# A weak field does not hide a wrong sign

Many people expect a mistake in a small correction to matter less as the correction shrinks. Here is a case where weakening the field makes the mistake relatively worse.

Take a single electron around a nucleus of charge 10, in a model calculation with just six states. Without a field, they form a lower and an upper energy level. An uneven electric field mixes the two and pushes the lowest level down.

Every state has a partner of equal energy: the same motion run backwards. To build it, reverse the rotation of each ingredient, then flip the sign of the part from the lower level relative to the part from the upper one. Suppose you forget that flip. How wrong is the partner's energy?

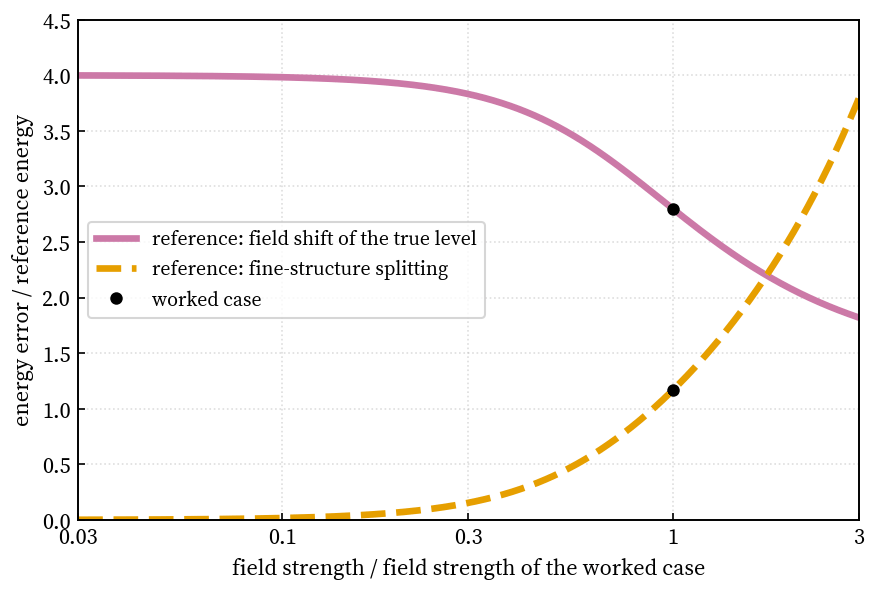

The dashed orange curve measures the error against the original gap between the levels. Towards the left it sinks to almost nothing, which looks reassuring. The solid pink curve measures the same error against the shift that the field really causes. Towards the left it climbs, then levels off.

The height of that plateau can be worked out. Call the true downward shift one unit. In a weak field, mixing gains two units of energy, but borrowing from the upper level costs one, so the net result is one unit down. With the wrong sign, the gain of two becomes a cost of two. The borrowing still costs one, so the level appears three units *up*. Count the distance from the true position to the false one, and compare it with the left end of the pink curve.

The error does fade with the field, but the shift you wanted to calculate fades just as fast. And since the pink curve stays above 1 across the whole plot, the false level always moves up where the true one moves down.

A small error is harmless only if it is small beside the thing you are trying to find.